# Appendix: Ion drag on a charged grain from collection and Coulomb scattering

## A.1 Statement, conventions and premises

A spherical grain of radius $a$ rests in a stream of singly charged positive ions. It carries the negative charge $Q$, spread uniformly over its surface, and its surface potential $\phi<0$ is measured from the surrounding plasma. SI units are used, temperatures are written in energy units, and $e>0$ is the elementary charge.

The ions have mass $m_i$ and density $n_i$ far from the grain. They share one speed $v$ there, while their directions may be spread. Their mean velocity is $\mathbf u$, with $u\le v$. Since $\langle|\mathbf v-\mathbf u|^2\rangle=v^2-u^2$, the effective speed $v$ combines the drift with the random motion about it.

The field of the grain is taken as the Coulomb field, so an ion at distance $r$ has potential energy

$$U(r)=-\frac{K}{r},\qquad K=\frac{e|Q|}{4\pi\varepsilon_0},\qquad |Q|=4\pi\varepsilon_0a|\phi| .$$

The last relation makes $K/a=e|\phi|$. Screening enters as a cutoff: ions with impact parameter above $\lambda$ pass undeflected. With the lengths

$$b_0=\frac{e|Q|}{4\pi\varepsilon_0m_iv^2},\qquad b_c^2=a^2\left(1+\frac{2e|\phi|}{m_iv^2}\right)=a^2+2ab_0,$$

and for $\lambda>b_c$, the drag on the grain is

$$\boxed{F=n_im_ivu\left[\pi b_c^2+4\pi b_0^2L\right],\qquad L=\frac12\ln\frac{\lambda^2+b_0^2}{b_c^2+b_0^2}}$$

and it points along $\mathbf u$. Because $b_c^2+b_0^2=(a+b_0)^2$, the logarithm can also be written

$$L=\ln\frac{\sqrt{\lambda^2+b_0^2}}{a+b_0}.$$

**From a beam to the stream.** Consider first the ions that arrive with one velocity $\mathbf v$ and density $\mathrm dn$. By the symmetry of the field about the beam axis, the force they exert is parallel to $\mathbf v$. It is the momentum flux density times an effective area $\sigma$:

$$\mathrm d\mathbf F=\mathrm dn\,m_iv\,\sigma(v)\,\mathbf v .$$

All beams have the same speed, hence the same $\sigma$. Summing over directions gives

$$\mathbf F=m_iv\,\sigma(v)\int\mathbf v\,\mathrm dn=n_im_iv\,\sigma(v)\,\mathbf u .$$

What remains is to show that $\sigma=\pi b_c^2+4\pi b_0^2L$. The two routes below do this separately. The first follows ion orbits, and the second sums partial waves.

## A.2 Route A: classical orbits

**The orbit equation.** An ion with impact parameter $b$ has energy $m_iv^2/2$ and angular momentum $m_ibv$. Let $\chi$ be its polar angle in the orbital plane and $w=1/r$. Conservation of angular momentum gives $r^2\dot\chi=bv$, and therefore

$$\dot r=-\frac{1}{w^2}\frac{\mathrm dw}{\mathrm d\chi}\,\dot\chi=-bv\,\frac{\mathrm dw}{\mathrm d\chi}.$$

Energy conservation, with $K=m_iv^2b_0$, reads

$$\frac{m_i}{2}\,b^2v^2\left[\left(\frac{\mathrm dw}{\mathrm d\chi}\right)^2+w^2\right]-m_iv^2b_0w=\frac{m_iv^2}{2}.$$

Division by $m_ib^2v^2/2$ yields

$$\left(\frac{\mathrm dw}{\mathrm d\chi}\right)^2=\frac{1+2b_0w}{b^2}-w^2. \tag{A1}$$

**Collected ions.** At the distance of closest approach $r_m$ the derivative in (A1) vanishes. Setting $w=1/r_m$ and multiplying by $b^2r_m^2$ gives

$$b^2=r_m^2+2b_0r_m. \tag{A2}$$

The right-hand side grows with $r_m$. An ion therefore touches the grain, $r_m\le a$, when

$$b^2\le a^2+2ab_0=b_c^2 .$$

The ion is neutralised on contact. The premise is that the resulting neutral either stays on the grain or leaves with zero mean momentum. The momentum $m_iv$ that the ion had far away is then passed to the grain in full. By conservation of total momentum, this is the vector sum of what the electric force passes during the approach and what the impact passes. The collected ions contribute the area

$$\sigma_c=\int_0^{b_c}2\pi b\,\mathrm db=\pi b_c^2. \tag{A3}$$

**Deflection of the others.** For $b>b_c$ the ion turns outside the grain. The angle swept from infinity to closest approach follows from (A1):

$$\Phi=\int_0^{w_m}\frac{\mathrm dw}{\sqrt{(1+2b_0w)/b^2-w^2}},\qquad w_m=\frac1{r_m}.$$

Put $p=b_0/b^2$ and $D=\sqrt{b^2+b_0^2}/b^2$. Completing the square turns the radicand into $D^2-(w-p)^2$, so $w_m=p+D$ and

$$\Phi=\left[\arcsin\frac{w-p}{D}\right]_0^{p+D}=\frac{\pi}{2}+\arcsin\frac{b_0}{\sqrt{b^2+b_0^2}}.$$

The outgoing half of the orbit mirrors the incoming half. The total swept angle is $2\Phi$, whereas a straight path sweeps $\pi$. The deflection is thus $\theta=2\Phi-\pi$, and

$$\sin^2\frac\theta2=\frac{b_0^2}{b^2+b_0^2}. \tag{A4}$$

**Momentum passed by scattering.** The scattered ion recovers its speed $v$ at large distance. Along the incident direction it has lost $m_iv(1-\cos\theta)$, and the grain has gained this amount. The transverse parts cancel on averaging over the azimuth of the impact point. With $1-\cos\theta=2\sin^2(\theta/2)$ and (A4), ions between $b_c$ and $\lambda$ contribute

$$\sigma_s=\int_{b_c}^{\lambda}2\pi b\,\frac{2b_0^2}{b^2+b_0^2}\,\mathrm db
=2\pi b_0^2\ln\frac{\lambda^2+b_0^2}{b_c^2+b_0^2}=4\pi b_0^2L. \tag{A5}$$

The sum $\sigma=\sigma_c+\sigma_s$ is the bracket in the stated drag. This completes the first derivation.

## A.3 Route B: partial waves with an absorbing core

**Momentum in terms of scattering coefficients.** The ion beam is now a plane wave with wave number $k=m_iv/\hbar$. Outside the region of interaction the partial wave of angular momentum $l$ has its outgoing part multiplied by $S_l$. A wave absorbed in full has $S_l=0$, an elastically scattered one has $|S_l|=1$, and a free one has $S_l=1$. The scattering amplitude is

$$f(\theta)=\frac{1}{2ik}\sum_{l=0}^{\infty}(2l+1)(S_l-1)P_l(\cos\theta).$$

The elastic and absorption cross-sections are

$$\sigma_{\rm el}=\frac{\pi}{k^2}\sum_l(2l+1)|1-S_l|^2,\qquad
\sigma_{\rm abs}=\frac{\pi}{k^2}\sum_l(2l+1)(1-|S_l|^2).$$

An absorbed ion passes $\hbar k$ to the grain. An ion scattered through $\theta$ passes $\hbar k(1-\cos\theta)$ along the beam. The area for momentum transfer is therefore

$$\sigma=\sigma_{\rm abs}+\sigma_{\rm el}-\int\cos\theta\,|f|^2\,\mathrm d\Omega .$$

The first two terms add up to

$$\sigma_{\rm abs}+\sigma_{\rm el}=\frac{2\pi}{k^2}\sum_l(2l+1)(1-\operatorname{Re}S_l).$$

In the last term the factor $\cos\theta$ couples neighbouring Legendre polynomials, with

$$\int\cos\theta\,P_lP_{l+1}\,\mathrm d\Omega=\frac{4\pi(l+1)}{(2l+1)(2l+3)}.$$

Each neighbouring pair occurs twice in $|f|^2$, as a term and its complex conjugate. Hence

$$\int\cos\theta\,|f|^2\,\mathrm d\Omega=\frac{2\pi}{k^2}\sum_l(l+1)\operatorname{Re}\left[(S_l^*-1)(S_{l+1}-1)\right].$$

Writing $2l+1=(l+1)+l$ and shifting the index in the part with $l$ gives

$$\sum_l(2l+1)(1-\operatorname{Re}S_l)=\sum_l(l+1)\left[2-\operatorname{Re}S_l-\operatorname{Re}S_{l+1}\right].$$

On subtraction the terms linear in $S$ cancel, and

$$\sigma=\frac{2\pi}{k^2}\sum_{l=0}^{\infty}(l+1)\left[1-\operatorname{Re}(S_l^*S_{l+1})\right]. \tag{B1}$$

The drag thus depends on the relation between neighbouring waves.

**Neighbouring waves in the Coulomb field.** With $\eta=-K/(\hbar v)=-kb_0$, the radial function $\chi_l$ obeys

$$H_l\chi_l=k^2\chi_l,\qquad H_l=-\frac{\mathrm d^2}{\mathrm dr^2}+\frac{l(l+1)}{r^2}+\frac{2\eta k}{r}.$$

Let $j=l+1$, $\partial=\mathrm d/\mathrm dr$ and $W=j/r+\eta k/j$. Direct multiplication gives

$$(\partial+W)(-\partial+W)=H_l+\frac{\eta^2k^2}{j^2},\qquad
(-\partial+W)(\partial+W)=H_{l+1}+\frac{\eta^2k^2}{j^2}.$$

It follows that $(-\partial+W)\chi_l$ solves the equation for $l+1$ at the same $k$. Near the origin the regular solution starts as $r^{j}$. The terms $-jr^{j-1}$ and $+jr^{j-1}$ cancel, so the new function tends to zero there and is again the regular solution.

At large $r$ the regular solution is proportional to the imaginary part of $e^{iX_l}$, with

$$X_l=kr-\eta\ln(2kr)-\frac{l\pi}{2}+\delta_l .$$

There $W\to\eta k/j$ and $\mathrm dX_l/\mathrm dr\to k$, so that

$$(-\partial+W)e^{iX_l}\to\frac{k}{j}(\eta-ij)e^{iX_l}=\frac{k}{j}\,e^{-i\pi/2}(j+i\eta)e^{iX_l}.$$

The factor $e^{-i\pi/2}$ supplies the change of $-l\pi/2$. The remaining phase is $\delta_{l+1}-\delta_l=\arg(l+1+i\eta)$. For two neighbouring scattered waves this means

$$S_l^*S_{l+1}=e^{2i(\delta_{l+1}-\delta_l)}=\frac{l+1+i\eta}{l+1-i\eta},\qquad
1-\operatorname{Re}(S_l^*S_{l+1})=\frac{2\eta^2}{(l+1)^2+\eta^2}. \tag{B2}$$

**Which waves are absorbed.** In the semiclassical radial equation, with the Langer replacement $l(l+1)\to(l+\tfrac12)^2$, the squared radial wave number is

$$q_l^2(r)=k^2+\frac{2k^2b_0}{r}-\frac{(l+\frac12)^2}{r^2}.$$

The product $r^2q_l^2$ grows with $r$. A wave with $q_l^2(a)>0$ therefore meets no barrier outside the grain, and it is taken as fully absorbed. A wave with $q_l^2(a)<0$ is turned back before the surface, and its leakage to the surface is set to zero. Absorption thus requires

$$l+\tfrac12<k\sqrt{a^2+2ab_0}=kb_c .$$

The number $N$ of absorbed waves is the integer nearest to $kb_c$, and these waves are $l=0,\dots,N-1$.

**The cutoff.** An angular momentum $\hbar l$ corresponds to the impact parameter $l/k$. With $M$ the integer part of $k\lambda$, screening is represented by $S_l=1$ for $l\ge M$. For $N\le l<M$ the coefficients follow downward from $S_M=1$ through the ratio in (B2). This choice removes a phase common to all scattered waves, which drops out of (B1).

**The sum.** For $l<N$ the bracket in (B1) is one. For $N\le l<M$ it is given by (B2), and for $l\ge M$ it vanishes. With $j=l+1$ in the second range,

$$\sigma=\frac{\pi}{k^2}\left[N(N+1)+4\eta^2\sum_{j=N+1}^{M}\frac{j}{j^2+\eta^2}\right]. \tag{B3}$$

Since $j/(j^2+\eta^2)=\operatorname{Re}\,(j+i\eta)^{-1}$, the recurrence $\psi(z+1)=\psi(z)+1/z$ of the digamma function gives the sum in closed form:

$$\sum_{j=N+1}^{M}\frac{j}{j^2+\eta^2}=\operatorname{Re}\left[\psi(M+1+i\eta)-\psi(N+1+i\eta)\right]. \tag{B4}$$

**The classical limit.** Let $k\to\infty$ at fixed $a$, $b_0$ and $\lambda$. Then $N/k\to b_c$, $M/k\to\lambda$ and $\eta^2/k^2=b_0^2$. The first term of (B3) tends to $\pi b_c^2$. With $b_j=j/k$ the sum is a Riemann sum of spacing $1/k$:

$$\sum_{j=N+1}^{M}\frac{j}{j^2+\eta^2}=\sum_j\frac1k\,\frac{b_j}{b_j^2+b_0^2}\;\longrightarrow\;\int_{b_c}^{\lambda}\frac{b\,\mathrm db}{b^2+b_0^2}=L .$$

Hence $\sigma\to\pi b_c^2+4\pi b_0^2L$, which completes the second derivation.

## A.4 A silica grain at the edge of an oxygen discharge

The model system is a silica sphere of diameter 1000 nm at the sheath edge of an oxygen discharge. Silica enters through the shape and the uniform surface charge, and no material constant is needed. The positive ions are O$_2^+$ with a mass of 32 amu. The assumed parameters are an ion density of 5 × 10¹⁵ m$^{-3}$, an electron temperature $T_e$ of 3 eV, an ion temperature $T_i$ of 50 meV and a grain potential $|\phi|$ of 8 V.

The drift is set to the Bohm speed, $u=\sqrt{T_e/m_i}$. The mean square random velocity is set to $3T_i/m_i$, so $v^2=u^2+3T_i/m_i$. The cutoff is set to the electron Debye length evaluated with the ion density, $\lambda=\sqrt{\varepsilon_0T_e/(n_ie^2)}$. These choices define the model and give the following values.

| Quantity | Value |
|---|---|
| Drift $u$ | 3010 m/s |
| Effective speed $v$ | 3080 m/s |
| Grain charge $\lvert Q\rvert/e$ | 2780 |
| $b_0$ | 1270 nm |
| $b_c$ | 1230 nm |
| Cutoff $\lambda$ | 1.82 × 10⁵ nm |
| Logarithm $L$ | 4.63 |
| Collection area $\pi b_c^2$ | 4.77 × 10⁶ nm$^2$ |
| Scattering area $4\pi b_0^2L$ | 9.39 × 10⁷ nm$^2$ |
| Drag $F$ | 2.43 × 10⁻¹³ N |

In this model scattering passes more momentum than collection, by a factor of 19.7. A uniform electric field of 546 V/m would act on the charge $Q$ with a force of the same magnitude as the drag.

The comparison of scattering with collection is extended in the figure to other grain potentials: the two areas are plotted against $|\phi|$ for a grain diameter of 1000 nm, O$_2^+$ ions, $n_i$ = 5 × 10¹⁵ m$^{-3}$, $T_e$ = 3 eV and $T_i$ = 50 meV. Collection passes more momentum at small $|\phi|$, but the scattering area grows faster and overtakes it at 0.81 V, well below the potential of the model grain.

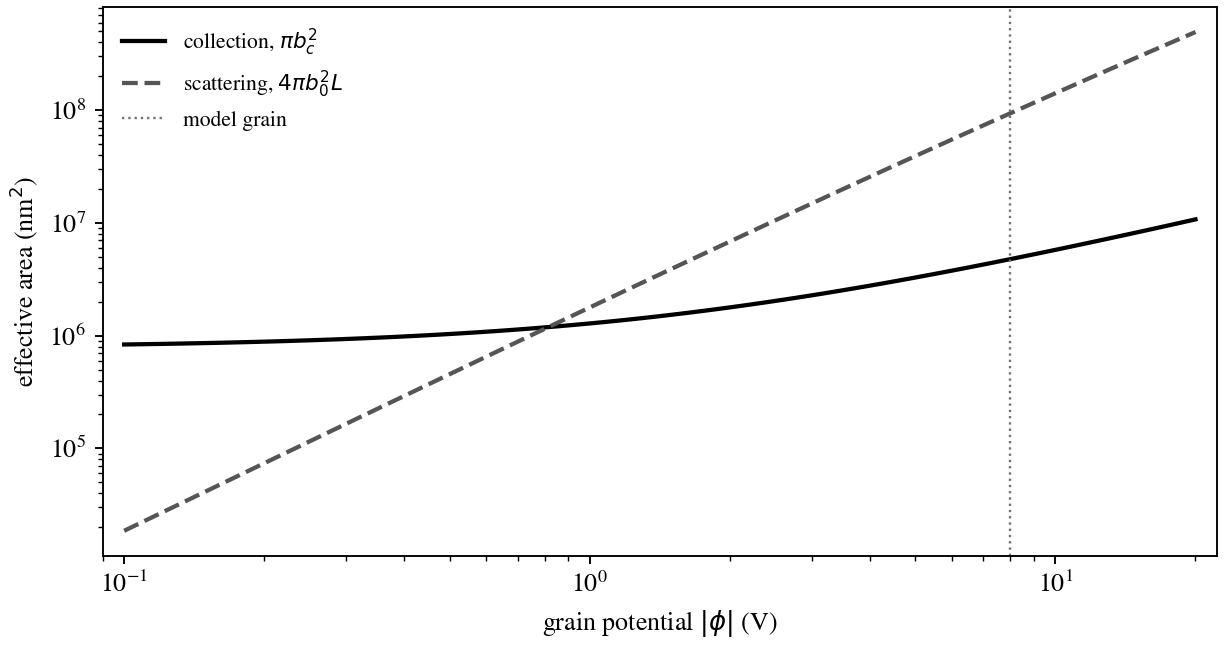

The wave expression (B3) can be evaluated at the same parameters without taking the limit. The number of absorbed waves is $N$ = 1.91 × 10⁶, and the relative difference between the two areas is 7 × 10⁻¹⁰.

## A.5 What each route assumes

**Premises shared by both routes.**

1. The grain is at rest, spherical and uniformly charged, and its charge is constant while an ion passes.
2. Ions move independently of one another and do not collide with gas molecules within the region of interaction.
3. All ions have the speed $v$ far from the grain. For a spread of speeds, the beam formula of Section A.1 gives instead
$$\mathbf F=\int m_iv\,\sigma(v)\,\mathbf v\,\mathrm dn .$$
4. Neutralised ions carry away no mean momentum.
5. The field is the Coulomb field for every ion inside the cutoff, with $\lambda>b_c$.

**Premises of Route A.** The ion has a classical path, and energy and angular momentum are conserved along it. Every path that reaches the radius $a$ ends there. The cutoff acts on the impact parameter: an ion with $b<\lambda$ follows the full Coulomb orbit, and one with $b>\lambda$ goes straight.

**Premises of Route B.** The ion obeys the Schrödinger equation for one particle. The surface absorbs without reflection every wave that reaches it, and leakage through the centrifugal barrier is set to zero. The boundary between absorbed and scattered waves is semiclassical. The cutoff acts on the angular momentum. The drag formula then follows in the limit of large $k$.

**How the cutoff enters.** Both routes share the sharp cutoff, so their agreement does not test it. Its influence follows from the result. Doubling $\lambda$ raises the drag by the fraction

$$\frac{\Delta F}{F}=\frac{2\pi b_0^2}{\sigma}\ln\frac{4\lambda^2+b_0^2}{\lambda^2+b_0^2},$$

which is 14.2 % for the model grain.

A different rule would deflect the ions whose closest approach, rather than impact parameter, lies within $\lambda$. By (A2) the upper limit in (A5) then becomes $b^2=\lambda^2+2\lambda b_0$, and the logarithm becomes

$$L'=\ln\frac{\lambda+b_0}{a+b_0}.$$

For the model grain this raises the drag by 0.14 %. The rule for placing the cutoff at a given $\lambda$ therefore matters less here than a factor of two in $\lambda$ itself.